# Exchanging pressure for temperature in steam oxidation

Steam oxidation of silicon speeds up when the pressure rises and slows down when the temperature falls. This guide finds the temperature reduction that cancels a given pressure increase, and then the resulting reduction in the diffusion of a dopant layer under the oxide. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

Temperatures $T$ are absolute, $k$ is Boltzmann's constant, and $p$ is the partial pressure of steam. Subscript 1 marks the starting process and subscript 2 the process at changed pressure. The pressure ratio is $r=p_2/p_1$. Each process runs at constant $T$ and $p$.

For the oxide:

1. The layer is planar, with thickness $x$. Steam dissolves in it as undissociated molecules and obeys Henry's law, so the concentration just inside the outer surface is $C^*=Hp$.
2. The dissolved molecules diffuse with diffusivity $D_{\rm ox}$, and their concentration profile is stationary at each thickness.
3. Every molecule that reaches the silicon reacts at once, so the concentration there is zero. This premise selects the parabolic regime, and it is made at both process conditions.
4. Both factors follow Arrhenius laws, $D_{\rm ox}\propto e^{-E_m/kT}$ and $H\propto e^{-Q/kT}$, with $E=E_m+Q>0$.

For the dopant:

5. Its diffusivity in silicon is $D=D_0e^{-E_D/kT}$ with $E_D>0$. The silicon is intrinsic at both process temperatures, so $D$ doesn't depend on the dopant concentration. Oxidation and pressure are taken to leave $D$ unchanged.
6. The dopant layer is buried deeply enough for its profile to spread as in unbounded silicon.

## 2. From the flux to the growth law

In a stationary profile the flux is the same at every depth. By Fick's first law the concentration gradient is then constant, and the concentration falls linearly from $Hp$ to zero across the thickness $x$. The flux towards the silicon is

$$F=\frac{D_{\rm ox}Hp}{x}.$$

Let $N$ be the number of steam molecules consumed per unit volume of oxide formed, taken as independent of $T$ and $p$. Counting molecules gives

$$N\frac{dx}{dt}=\frac{D_{\rm ox}Hp}{x}.$$

**Predict:** how does the thickness depend on time?

Multiply by $2x/N$ and integrate from thickness $x_0$ at time zero to thickness $x$ at time $t$:

$$x^2-x_0^2=Bt,\qquad B=\frac{2D_{\rm ox}Hp}{N}.$$

The square of the thickness grows linearly. Inserting the two Arrhenius laws and collecting the constant factors in $K$ gives

$$B=K\,p\,e^{-E/kT}.$$

The activation energy $E$ therefore contains both the migration energy $E_m$ and the solution energy $Q$.

## 3. Equal thickness in equal time

Require both processes to start at the same $x_0$, end at the same $x>x_0$ and last the same time $t$.

**Predict:** what must be equal in the two processes?

The growth law gives $B=(x^2-x_0^2)/t$. Its right-hand side is the same for both processes, so $B_1=B_2$. Conversely, equal values of $B$ give equal thickness after equal time. The requirement is thus equivalent to

$$p_1e^{-E/kT_1}=p_2e^{-E/kT_2}.$$

The constant $K$ has cancelled. Both sides are positive, so divide by $p_1$ and take logarithms:

$$-\frac{E}{kT_1}=\ln r-\frac{E}{kT_2}.$$

Move the term with $T_2$ to the left and multiply by $k/E$:

$$\boxed{\frac1{T_2}=\frac1{T_1}+\frac{k}{E}\ln\frac{p_2}{p_1}}$$

**Predict:** does a larger $E$ permit a larger or a smaller temperature reduction?

Define $u=(kT_1/E)\ln r$. Multiplying the boxed equation by $T_1$ gives $T_1/T_2=1+u$, hence

$$T_2=\frac{T_1}{1+u},\qquad T_1-T_2=T_1\frac{u}{1+u}.$$

For $r>1$, $u$ is positive and $T_2<T_1$. The fraction $u/(1+u)$ increases with $u$, and $u$ decreases as $E$ increases. A larger $E$ therefore permits a smaller reduction: the growth rate is then more sensitive to temperature, and less cooling cancels the same pressure gain.

## 4. What the dopant gains

First establish why the product $Dt$ measures the spreading. Let $c(z,t)$ be the dopant profile along depth $z$, normalised to unit area and vanishing fast enough at large distance for the boundary terms below to be zero. Put the origin at its mean position. Fick's second law is

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2}.$$

The mean stays fixed, because one integration by parts gives

$$\frac{d}{dt}\int zc\,dz=D\int z\frac{\partial^2c}{\partial z^2}\,dz=-D\int\frac{\partial c}{\partial z}\,dz=0.$$

For the variance, two integrations by parts give

$$\frac{d}{dt}\int z^2c\,dz=D\int z^2\frac{\partial^2c}{\partial z^2}\,dz=2D\int c\,dz=2D.$$

During an isothermal step the variance grows by $2Dt$. Define the added root-mean-square spread as $L=\sqrt{2Dt}$. It combines with the initial spread $\sigma_0$ as $\sigma^2=\sigma_0^2+L^2$.

Now compare the two processes. Their times are equal, so the times cancel in the ratio:

$$\frac{(Dt)_2}{(Dt)_1}=\frac{D(T_2)}{D(T_1)}
=\exp\left[-\frac{E_D}{k}\left(\frac1{T_2}-\frac1{T_1}\right)\right].$$

**Predict:** after the exchange condition is inserted, does this ratio still depend on $T_1$?

The boxed equation replaces the difference of inverse temperatures by $(k/E)\ln r$. Then $k$ cancels, and

$$\frac{(Dt)_2}{(Dt)_1}=\exp\left(-\frac{E_D}{E}\ln r\right),$$

$$\boxed{\frac{(Dt)_2}{(Dt)_1}=\left(\frac{p_2}{p_1}\right)^{-E_D/E}}$$

The starting temperature has dropped out. The pressure ratio and the ratio of activation energies determine the saving. Since $L$ is proportional to $\sqrt{Dt}$, its ratio has half the exponent:

$$\frac{L_2}{L_1}=r^{-E_D/(2E)}.$$

## 5. A cooler process or a shorter one?

The pressure gain can also be spent on time: keep $T_1$, raise the pressure to $p_2$, and stop when the same thickness is reached.

**Predict:** which choice gives the smaller $Dt$?

For any temperature and pressure, the time needed is $t=(x^2-x_0^2)/B$. Therefore

$$Dt=\frac{D_0(x^2-x_0^2)}{Kp}\exp\left(-\frac{E_D-E}{kT}\right).$$

At fixed $T_1$, raising the pressure by the factor $r$ divides $Dt$ by $r$. The cooler process of equal duration has the factor $r^{-E_D/E}$. Dividing the second factor by the first gives

$$\frac{r^{-E_D/E}}{r^{-1}}=r^{\,1-E_D/E}.$$

For $r>1$ this is below one exactly when $E_D>E$. Cooling then saves more diffusion than shortening does, because the dopant diffusivity falls faster with decreasing temperature than the oxidation rate.

| Process | Temperature | Time | Factor on $Dt$ |
|---|---|---|---|
| Starting process | $T_1$ | $t_1$ | $1$ |
| Higher pressure, shorter | $T_1$ | $t_1/r$ | $r^{-1}$ |
| Higher pressure, cooler | $T_2$ | $t_1$ | $r^{-E_D/E}$ |

## 6. Numerical illustration: arsenic under a steam oxide

Consider a model silicon wafer with a buried arsenic layer, oxidised in pure steam from zero oxide thickness to 500 nm. The starting process is at 1100 °C and 1 atm, and the pressure is raised to 5 atm. All premises of Section 1 apply at both conditions.

The model uses these assumed parameters:

- activation energy of the parabolic rate constant, $E=$ 0.8 eV;
- activation energy of arsenic diffusion, $E_D=$ 4.0 eV;
- parabolic rate constant in the starting process, $B_1=$ 150 nm²/s;
- arsenic diffusivity in the starting process, $D_1=$ 2 nm²/s.

**Step 1: temperature.** Adding 273.15 K to the Celsius value gives $T_1=$ 1373.15 K. The pressure ratio is $r=$ 5, so $u=(kT_1/E)\ln r=$ 0.238. The exchange condition gives

$T_2=T_1/(1+u)=$ 1109 K, or 836 °C.

The temperature reduction is 264 K.

**Step 2: check the growth rate.** Between $T_1$ and $T_2$ the factor $e^{-E/kT}$ changes by the factor 0.200. Multiplied by the pressure ratio, this gives one, so $B_2=B_1$. Both processes take

$t=x^2/B_1=$ 1670 s.

**Predict:** with $E_D/E=$ 5, by what factor does the arsenic $Dt$ change?

**Step 3: arsenic diffusion.** The second boxed result gives

$(Dt)_2/(Dt)_1=r^{-E_D/E}=$ 3.20 × 10⁻⁴.

The added spreads follow from $L=\sqrt{2Dt}$:

| Process | Temperature (°C) | Time (s) | Added spread $L$ (nm) |
|---|---|---|---|
| Starting pressure | 1100 | 1670 | 81.6 |
| Raised pressure, shorter | 1100 | 333 | 36.5 |
| Raised pressure, cooler | 836 | 1670 | 1.46 |

All three processes grow the same oxide in the model. Spending the pressure gain on a lower temperature reduces the added arsenic spread from 81.6 nm to 1.46 nm, while spending it on a shorter time leaves 36.5 nm.

How high must the pressure be before cooling clearly beats shortening? The plot shows the added spread $L$ for both choices against the raised pressure $p_2$, with the starting process held at 1100 °C and 1 atm, the oxide thickness at 500 nm, and the activation energies at $E=$ 0.8 eV and $E_D=$ 4.0 eV. The curves separate early: doubling the pressure already lowers $L$ to 14.4 nm in the cooler process, against 57.7 nm in the shorter one.

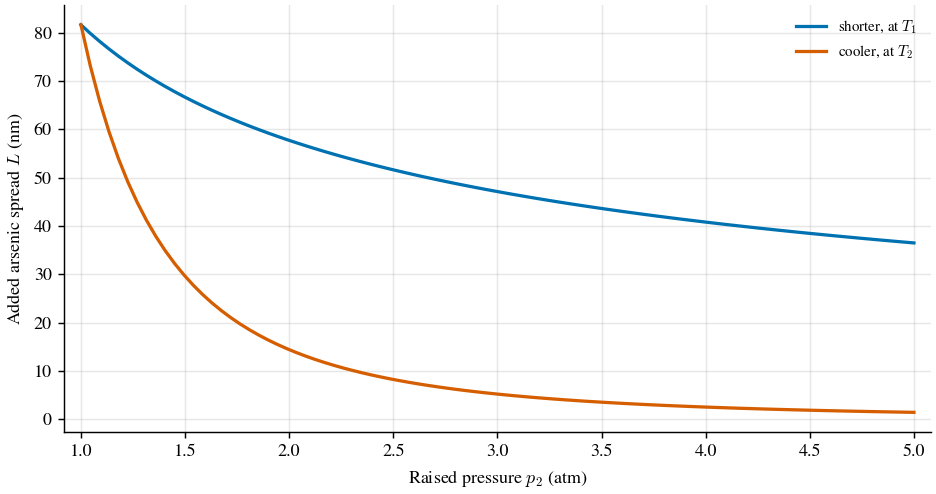

